# When the two barriers no longer add up to the gap

One metal contacts both the n-type and the p-type regions of the same silicon-germanium alloy. The n barrier $\phi_n$ is the distance from the metal Fermi level up to the conduction band edge at the interface. The p barrier $\phi_p$ is the distance from the valence band edge up to the metal Fermi level. Both are positive energies, and the metal Fermi level sits at the same place in the gap in both contacts, so

$$\phi_n+\phi_p=E_g .$$

The compromise metal follows from this sum rule together with an assumption: carriers must climb the full barriers $\phi_n$ and $\phi_p$. The image force breaks that assumption. This tutorial derives the first correction it brings and evaluates it at 350 K.

## Where the assumption enters

Take thermionic emission without tunnelling, equal contact areas and Richardson constants $A_n$ and $A_p$. With $q>0$ the elementary charge and $V$ the forward bias, the current density of either contact is

$$J=AT^2e^{-\phi/k_BT}\left(e^{qV/k_BT}-1\right).$$

The contact resistivity is $\rho=(dJ/dV)^{-1}$ at $V=0$, which gives $\rho=\dfrac{k_B}{qAT}e^{\phi/k_BT}$. The sum rule then leaves one free variable in the total:

$$S(\phi_n)=\frac{k_B}{qT}\left[\frac{e^{\phi_n/k_BT}}{A_n}+\frac{e^{(E_g-\phi_n)/k_BT}}{A_p}\right].$$

Setting the derivative to zero makes the two terms equal. $S$ is a sum of convex functions, so this point is the minimum:

$$\phi_0=\frac{E_g}{2}+\frac{k_BT}{2}\ln\frac{A_n}{A_p},\qquad S_0=\frac{2k_B}{qT\sqrt{A_nA_p}}\,e^{E_g/2k_BT}.$$

The exponent of $S_0$ contains half the sum of the two emission barriers. Anything that lowers this sum below $E_g$ therefore acts directly on the exponent.

## How far the image force lowers a barrier

A carrier at distance $x$ from the metal is attracted by its image charge. Let $\varepsilon$ be the permittivity of the alloy, used for both the depletion layer and the image force, and let $F$ be the magnitude of the field at the interface. Treating the field as uniform near the metal, the carrier's energy is

$$U(x)=\phi-qFx-\frac{q^2}{16\pi\varepsilon x}.$$

Its maximum lies at $x_m=\sqrt{q/(16\pi\varepsilon F)}$, where the two subtracted terms are equal. The barrier top is thus lowered by

$$\Delta=2qFx_m=q\sqrt{\frac{qF}{4\pi\varepsilon}} .$$

The same expression holds for holes, with energy counted downward in the band diagram.

The field comes from the depletion layer. Let $N$ be the doping and $\zeta$ the distance between the bulk Fermi level and the majority band edge. At zero bias the band bending is $\phi-\zeta$. For full depletion and uniform doping, Poisson's equation gives the width $W$ and the interface field:

$$W=\sqrt{\frac{2\varepsilon(\phi-\zeta)}{q^2N}},\qquad F=\sqrt{\frac{2N(\phi-\zeta)}{\varepsilon}} .$$

Inserting $F$ into $\Delta$ yields

$$\Delta(\phi)=\left[\frac{q^6N(\phi-\zeta)}{8\pi^2\varepsilon^3}\right]^{1/4},\qquad \Delta'(\phi)=\frac{\Delta}{4(\phi-\zeta)} .$$

The lowering varies with bias, but this variation drops out of the zero-bias resistivity. In $dJ/dV$ the derivative of $\Delta$ is multiplied by $e^{qV/k_BT}-1$, which vanishes at $V=0$. The resistivity formula therefore keeps its form, with $\phi$ replaced by $\phi-\Delta$.

## The first correction to the compromise

The emission barriers now add up to $E_g-\Delta_n-\Delta_p$. To keep track of orders, multiply both lowerings by a parameter $\lambda$ and set $\lambda=1$ at the end:

$$S=\frac{k_B}{qT}\left[\frac{e^{(\phi_n-\lambda\Delta_n)/k_BT}}{A_n}+\frac{e^{(\phi_p-\lambda\Delta_p)/k_BT}}{A_p}\right],\qquad \phi_p=E_g-\phi_n .$$

**The minimum value.** At $\lambda=0$ the derivative of $S$ with respect to $\phi_n$ is zero at $\phi_0$. A first-order shift of the optimum therefore does not change $\ln S$ to first order. What remains is the explicit dependence on $\lambda$. Each contact supplies half of $S_0$, so

$$\ln\frac{S_{\min}}{S_0}\approx-\delta,\qquad \delta=\frac{\Delta_n+\Delta_p}{2k_BT}.$$

Both lowerings are evaluated at the uncorrected barriers $\phi_0$ and $E_g-\phi_0$.

**The best barrier.** With primes denoting derivatives with respect to each contact's own barrier, the stationary condition is

$$(1-\lambda\Delta_n')\frac{e^{(\phi_n-\lambda\Delta_n)/k_BT}}{A_n}=(1-\lambda\Delta_p')\frac{e^{(\phi_p-\lambda\Delta_p)/k_BT}}{A_p}.$$

Take the logarithm and retain terms linear in $\lambda$. The optimum moves from $\phi_0$ by

$$\phi_1=\frac{\Delta_n-\Delta_p}{2}+\frac{k_BT}{2}\left(\Delta_n'-\Delta_p'\right).$$

The sum of the lowerings sets the change in resistivity, while their differences set the change in the preferred metal. If the lowerings and their derivatives match, the preferred metal is unchanged to this order, but the resistivity still falls.

## Size in a silicon-germanium model at 350 K

The following parameters are assumed and define a model alloy:

| Assumed parameter | n contact | p contact |
|---|---:|---:|
| Richardson constant (A cm⁻² K⁻²) | 100 | 30 |
| Doping (cm⁻³) | 10¹⁷ | 2 × 10¹⁷ |
| Bulk Fermi level to band edge, $\zeta$ (eV) | 0.15 | 0.12 |

The assumed gap is 0.9 eV and the assumed relative permittivity is 13. The thermal energy is 30.2 meV.

Start with the uncorrected optimum, $\phi_0=$ 0.468 eV, which leaves 0.432 eV for holes. These barriers give:

| Calculated quantity | n contact | p contact |
|---|---:|---:|
| Interface field (MV/m) | 9.41 | 13.2 |
| Barrier lowering $\Delta$ (meV) | 32.3 | 38.2 |
| Position of barrier top $x_m$ (nm) | 1.72 | 1.45 |
| Depletion width $W$ (nm) | 67.6 | 47.3 |

In the depletion layer the field falls linearly to zero over $W$, so between the metal and the barrier top it changes by the fraction $x_m/W$. This fraction is below one twentieth in both contacts, which supports the uniform-field step.

The exponent correction is $\delta=$ 1.17. It multiplies the least total resistivity by $e^{-\delta}=$ 0.311. The preferred n barrier shifts by −3.04 meV.

A direct numerical minimisation, with both lowerings recalculated at every trial barrier, checks the first-order formulas:

| Treatment | Best $\phi_n$ (meV) | Least total resistivity (Ω cm²) |
|---|---:|---:|
| No lowering | 468.2 | 0.0271 |
| First correction | 465.1 | 0.00843 |
| Direct minimisation | 465.0 | 0.00843 |

## What this means for choosing the metal

Suppose the metal is still chosen by the uncorrected rule, so that $\phi_n=\phi_0$. Adding the two lowered contributions gives

$$\frac{S(\phi_0)}{S_0}=\frac{e^{-\Delta_n/k_BT}+e^{-\Delta_p/k_BT}}{2}=e^{-\delta}\cosh\frac{\Delta_n-\Delta_p}{2k_BT}.$$

In this model the hyperbolic cosine is 1.005. Keeping the original metal target thus costs less than one percent relative to the first-order minimum $e^{-\delta}S_0$. Keeping the original resistivity estimate is a larger error: $S_0$ exceeds the first-order minimum by a factor of 3.22.

For this model, the uncorrected rule can select the metal, while the resistivity budget needs the factor $e^{-\delta}$.

The image force moves the resistivity curve far down but its minimum hardly sideways, so the uncorrected target $\phi_0$ still falls in the flat bottom of the lowered curve. Plotted is the total resistivity $S$ against the n barrier at 350 K, with the gap, dopings and other parameters of the model alloy held fixed and both lowerings recalculated at every barrier. The horizontal line marks the first-order minimum $e^{-\delta}S_0$, which the lowered curve meets at its lowest point to within the resolution of the plot.

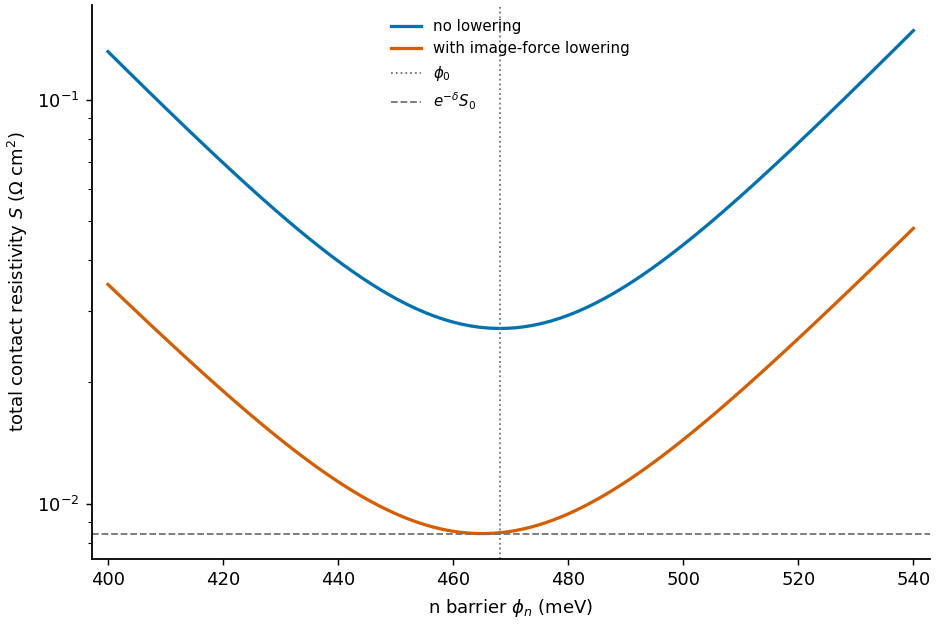

